# Site blocking by isopropanol in a stagnant cavity: a three-state model

## Premises and conventions

Titanium isopropoxide, Ti(OR)$_4$ with R = isopropyl, meets a hydroxylated oxide in a closed cavity. The by-product HL is isopropanol, HOR.

- The gas is uniformly mixed, and volume and temperature are constant. Nothing enters or leaves.
- One site takes either one precursor or one HL. Both bind irreversibly.
- Each precursor that binds releases $y$ HL at once. Its other ligands stay on the metal.
- HL binding forms no further reactant or blocker.
- All sites are equivalent, and both rates are first order in gas molecules and in free sites.

Let $n$, $h$ and $s$ be the numbers of precursors, free HL and free sites, each per cavity volume. At the start $n=n_0$, $h=0$, $s=s_0$. The rate constants are $k_1$ for the precursor and $k_2$ for HL, with $r=k_2/k_1>0$. The conversion is $X=1-n/n_0$. $B$ is the number of sites blocked by HL per adsorbed metal atom, accumulated from the start.

## The smallest model: one ligand, three states

Follow one ligand that is due to be released. It is in one of three states:

1. on a gaseous precursor, probability $a$;
2. in free HL, probability $b$;
3. in HL bound to a site, probability $c$.

The steps 1 → 2 and 2 → 3 have the rates $k_1s$ and $k_2s$. Both contain the same $s$, so measure progress by

$$\tau=k_1\int_0^t s\,dt' .$$

The chain then has constant coefficients:

$$\frac{da}{d\tau}=-a,\qquad \frac{db}{d\tau}=a-rb,\qquad \frac{dc}{d\tau}=rb,$$

with $a=1$, $b=c=0$ at $\tau=0$.

**Solution for an assumed $r=$ 2.** The first equation gives $a=e^{-\tau}$. The second becomes $d(b\,e^{2\tau})/d\tau=e^{\tau}$, so

$$b=e^{-\tau}-e^{-2\tau},\qquad c=1-a-b=(1-e^{-\tau})^2 .$$

The precursor has left the gas with probability $X=1-a=1-e^{-\tau}$. Hence

$$a=1-X,\qquad b=X(1-X),\qquad c=X^2 .$$

Per initial precursor, $X$ metal atoms are bound and $yc$ sites are blocked:

$$\boxed{B=\frac{yc}{X}=yX\qquad(r=2)}$$

Of the HL released so far, the fraction $c/X=X$ is bound. The blocked sites per initial precursor are $yX^2$, with slope $2yX$. The next metal atom is thus accompanied by twice as many blocked sites as the average one so far.

## Where the reaction stops

Each bound metal atom and each bound HL uses one site:

$$s=s_0-n_0\,(X+yX^2).$$

Define $\sigma=s_0/n_0$ and take $\sigma<1+y$. Since $s\ge0$, $X$ cannot exceed the positive root of $X+yX^2=\sigma$,

$$X_f=\frac{-1+\sqrt{1+4y\sigma}}{2y}<1 .$$

At least $n_0(1-X_f)$ precursors per volume therefore remain, and

$$\frac{ds}{dt}=-s\,(k_1n+k_2h)\le-k_1n_0(1-X_f)\,s .$$

So $s\to0$ and $X\to X_f$ at long times.

## Numbers for a model cavity

The cavity has two parallel reactive faces a distance $g=$ 0.3 mm apart, and its edges are inert. It is filled with precursor vapour at 100 Pa and 450 K, treated as an ideal gas. Assumed parameters are a site density $N_s=$ 2 nm$^{-2}$ on each face and $y=$ 2. A site is then a pair of hydroxyls.

$$n_0=\frac{p}{k_BT},\qquad s_0=\frac{2N_s}{g}.$$

| Quantity | Value |
|---|---|
| $n_0$ | 1.61 × 10²² m$^{-3}$ |
| $s_0$ | 1.33 × 10²² m$^{-3}$ |
| $\sigma=s_0/n_0$ | 0.828 |
| final conversion $X_f$ | 0.440 |
| blocked sites per Ti, $B=yX_f$ | 0.881 |
| free isopropanol per initial precursor, $yX_f(1-X_f)$ | 0.493 |

When all sites are used, each Ti atom accounts for $1+B$ of them. The Ti density on each face is

$$N_{\rm Ti}=\frac{N_s}{1+B}=\ 1.06\ \text{nm}^{-2}.$$

Without HL binding, every site would take a precursor, because $\sigma<1$ here. The density would be $N_s=$ 2 nm$^{-2}$. In this model, blocking costs 46.8 % of the titanium.

## Comparison with the general statement

For the whole gas, mass action gives

$$\frac{dn}{dt}=-k_1sn,\qquad \frac{dh}{dt}=yk_1sn-k_2sh .$$

Division by $k_1s$ gives $dn/d\tau=-n$ and $dh/d\tau=yn-rh$. These are the chain equations with $n=n_0a$ and $h=yn_0b$. The blocked sites per volume are $yn_0c$. The three-state model therefore reproduces the population balance for every $r>0$.

For $r\ne1$, $d(b\,e^{r\tau})/d\tau=e^{(r-1)\tau}$ yields

$$b=\frac{e^{-\tau}-e^{-r\tau}}{r-1}=\frac{(1-X)-(1-X)^r}{r-1}.$$

Insert this into $B=y(X-b)/X$ and write $X=1-(1-X)$:

$$\boxed{B=\frac yX\left[1-\frac{r(1-X)-(1-X)^r}{r-1}\right]}$$

**Check at $r=2$.** The bracket is $1-2(1-X)+(1-X)^2=X^2$, so $B=yX$, as found from the small model.

**Limits at fixed $0<X<1$.**

- $r\to0$: $b\to X$ and $B\to0$. HL stays in the gas.
- $r\to1$: $b\to-(1-X)\ln(1-X)$, so $B\to y\,[X+(1-X)\ln(1-X)]/X$.
- $r\to\infty$: $b\to0$ and $B\to y$. Each HL is bound as soon as it is released.

**Start of the reaction.** For small $\tau$, $b\simeq\tau$, so $c\simeq r\tau^2/2$, while $X\simeq\tau$. Thus $B\simeq yrX/2$: blocking starts from zero, because HL must first be produced.

**Same cavity, other ratios.** For general $r$ the end point solves $X(1+B)=\sigma$. Two further assumed ratios give:

| $r$ | $X_f$ | $B$ | $N_{\rm Ti}$ (nm$^{-2}$) |
|---|---|---|---|
| 0.5 | 0.580 | 0.427 | 1.40 |
| 2 | 0.440 | 0.881 | 1.06 |
| 8 | 0.336 | 1.47 | 0.811 |

Across these rows, faster HL binding lowers the final conversion. Since $1+B=\sigma/X_f$ at fixed $\sigma$, it raises $B$ and lowers the Ti density.

The plot below shows $B(X)$ for these three ratios at $y=$ 2, with points where the reaction stops in the cavity with $\sigma=$ 0.828. All three curves rise from zero towards $y$, and only the one for $r=$ 2 is straight. With increasing $r$ the end point moves to lower conversion and higher $B$.

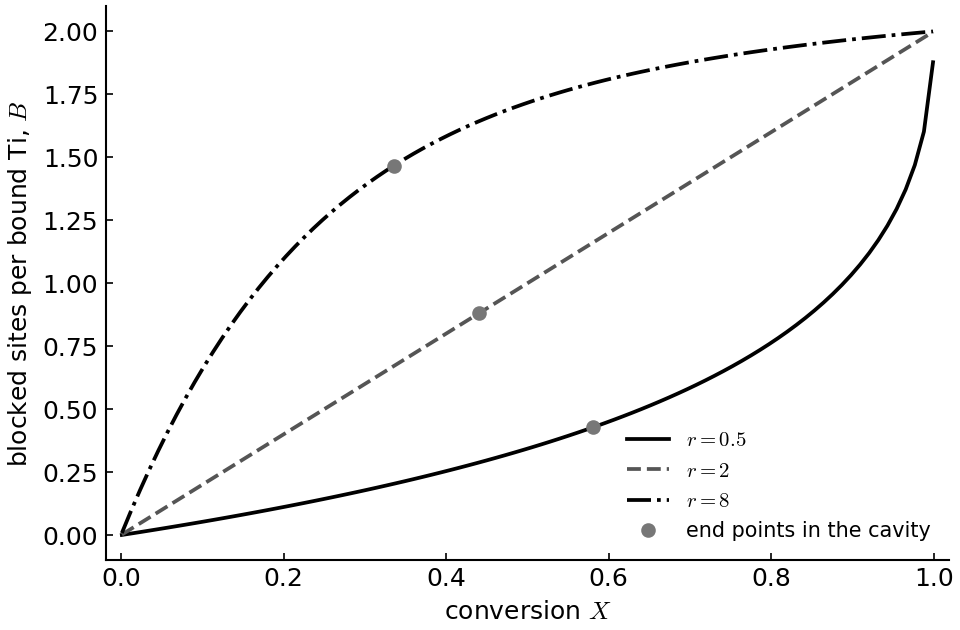

The rate constants enter $B(X)$ through their ratio $r$. For given $r$ and $y$, the site supply $\sigma$ sets the conversion at which the reaction stops.